# Moiré alignment: the photon-noise bound with finite pixels

**Problem.** A template grating of period $p_1$ = 1 µm, displaced by $u$, lies over a fixed wafer grating of period $p_2>p_1$. A detector records whole moiré fringes of visibility $V$ = 0.5 with a mean total of $N$ = 10⁶ photons.

(a) Derive the photon-noise bound on $u$, and show where it assumes that each photon's position is recorded without error.
(b) Replace this assumption by pixels of finite width.
(c) Find the first correction.
(d) Evaluate it.

## Premises

The gratings modulate the intensity as $\cos[2\pi(x-u)/p_1]$ and $\cos(2\pi x/p_2)$. Their product contains a beat of period $P$ and phase $\varphi$, with

$$\frac1P=\frac1{p_1}-\frac1{p_2},\qquad \varphi=\frac{2\pi u}{p_1}.$$

The optics are taken to pass the mean intensity and this beat alone. Over $K$ whole fringes the mean photon density is then

$$\rho(x)=\frac{N}{KP}\left[1+V\cos\psi\right],\qquad \psi=\frac{2\pi x}{P}-\varphi .$$

The fringes move by $Gu$, where $G=P/p_1$ is the moiré magnification. All lengths refer to the wafer plane. The quantities $N$, $P$ and $V$ are known, with $0<V<1$.

The counts in separate detector cells are independent Poisson variables with means $n_k$, without background. By the Cramér–Rao inequality, an estimator of $u$ that is unbiased near the true displacement has a standard deviation of at least

$$\sigma=\frac{p_1}{2\pi\sqrt J},\qquad J=\sum_k\frac{(\partial n_k/\partial\varphi)^2}{n_k},\tag{1}$$

where $J$ is the Fisher information on $\varphi$.

## (a) Where the assumption enters

Error-free photon positions correspond to cells of vanishing width. **The assumption enters here twice:** $n_k$ becomes the point value $\rho\,dx$, and the sum in (1) becomes an integral. Thus

$$J_0=\frac{N}{2\pi}\int_0^{2\pi}g_V(\psi)\,d\psi,\qquad g_a(\psi)=\frac{a^2\sin^2\psi}{1+a\cos\psi}.$$

For $0<a<1$ define $s_a=\sqrt{1-a^2}$ and $r_a=a/(1+s_a)$. Division gives $g_a=1-a\cos\psi-s_a^2/(1+a\cos\psi)$, and a geometric series gives

$$\frac{s_a}{1+a\cos\psi}=\frac{1-r_a^2}{1+2r_a\cos\psi+r_a^2}=1+2\sum_{n=1}^\infty(-r_a)^n\cos n\psi .$$

Hence

$$g_a=1-s_a-a\cos\psi-2s_a\sum_{n=1}^\infty(-r_a)^n\cos n\psi.\tag{2}$$

The cosines integrate to zero, so $J_0=N(1-s_V)$ and

$$\sigma_0=\frac{p_1}{2\pi\sqrt{N\left(1-\sqrt{1-V^2}\right)}}.\tag{3}$$

The period $P$ dropped out on changing the variable from $x$ to $\psi$, so (3) is independent of $G$.

## (b) Finite pixels

Take contiguous pixels of uniform response and width $w$, with a whole number $M=P/w\ge3$ of them per fringe. Their centres lie at the phases $\psi_k=\psi_0+2\pi k/M$. Integrating $\rho$ over one pixel gives

$$n_k=\frac{N}{KM}\left[1+W\cos\psi_k\right],\qquad W=V\,\frac{\sin(\pi/M)}{\pi/M}.$$

The $K$ fringes contribute equally to (1), so

$$J=\frac NM\sum_{k=0}^{M-1}g_W(\psi_k).$$

The average of $\cos n\psi_k$ over $k$ is $\cos n\psi_0$ if $M$ divides $n$, and zero otherwise. With $q=(-r_W)^M$, the surviving terms of (2) sum to

$$\frac JN=1-s_W\,\frac{1-q^2}{1-2q\cos M\psi_0+q^2}.\tag{4}$$

Averaging within a pixel has lowered the visibility from $V$ to $W$. Sampling at discrete centres has introduced a dependence on the offset $\psi_0$ between fringes and pixels. The extremes over this offset occur at $\cos M\psi_0=\pm1$ and are

$$\frac JN=1-s_W\,\frac{1\pm|q|}{1\mp|q|}.\tag{5}$$

## (c) First correction

Let $M$ grow at fixed $V<1$. Since $r_W<r_V<1$, we have $|q|<r_V^M$, which falls faster than any power of $1/M$. The first correction therefore comes from

$$W-V=-\frac{\pi^2V}{6M^2}+O(M^{-4}).$$

Using $d(1-s_a)/da=a/s_a$ and $V^2=(1-s_V)(1+s_V)$,

$$\frac{J}{J_0}=1-\frac{1+s_V}{s_V}\,\frac{\pi^2}{6M^2}+O(M^{-4}).$$

Because $\sigma\propto J^{-1/2}$ and $1/M=w/(Gp_1)$,

$$\boxed{\frac{\sigma}{\sigma_0}=1+C\left(\frac{w}{Gp_1}\right)^2+O(M^{-4}),\qquad C=\frac{\pi^2}{12}\left(1+\frac1{\sqrt{1-V^2}}\right)}\tag{6}$$

The correction raises the bound and does not depend on $N$. It also brings back the magnification: at fixed pixel width, doubling $G$ divides it by four.

## (d) Size in the given setting

Equation (3) gives $\sigma_0$ = 0.4348 nm, and (6) gives $C$ = 1.77.

For a model detector, assume a moiré period $P$ = 16 µm and a pixel width $w$ = 2 µm. Then $G$ = 16, $M$ = 8 and $W$ = 0.487. **The first correction is 2.77 %**, or 0.0120 nm, and it raises the model's bound to 0.4469 nm.

The table compares the relative excess $\sigma/\sigma_0-1$ from (6) with the extremes from (5), at the same pixel width and three magnifications.

| $G$ | $M$ | First correction (%) | Best offset (%) | Worst offset (%) |
|---|---|---|---|---|
| 8 | 4 | 11.1 | 9.01 | 15.0 |
| 16 | 8 | 2.77 | 2.80 | 2.83 |
| 32 | 16 | 0.692 | 0.695 | 0.695 |

For $M=8$, the first correction differs from the closed form (4) by at most 0.062 percentage points over all offsets. Since $J\propto N$, the model detector needs 5.7 % more photons to regain $\sigma_0$ at the worst offset.

The gap between the best and worst offsets, wide at $M=3$, has almost closed at the model detector's $M$ = 8. The curves show the excess $\sigma/\sigma_0-1$ at $V$ = 0.5, with the extremes from (5) drawn continuously although they apply only at whole $M$. As $M$ grows, both approach the first correction $C/M^2$, a straight line on these logarithmic axes.

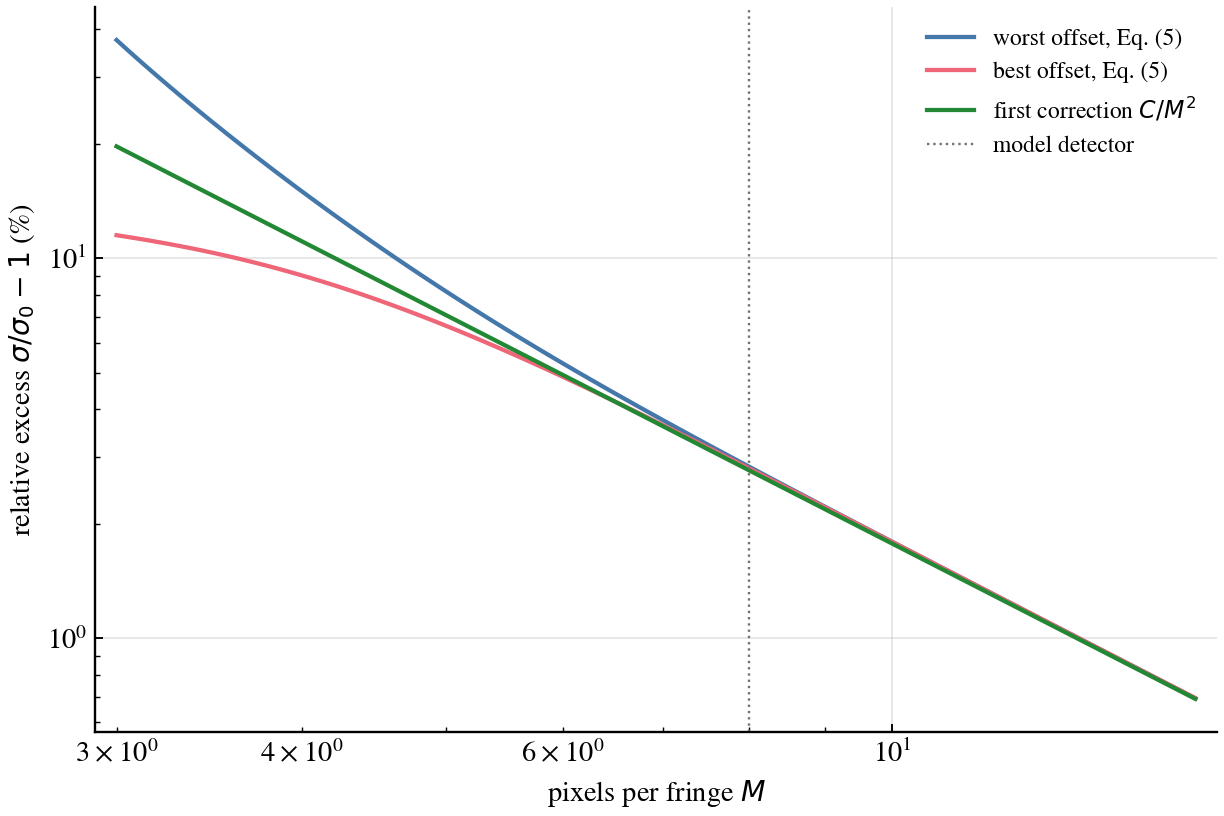

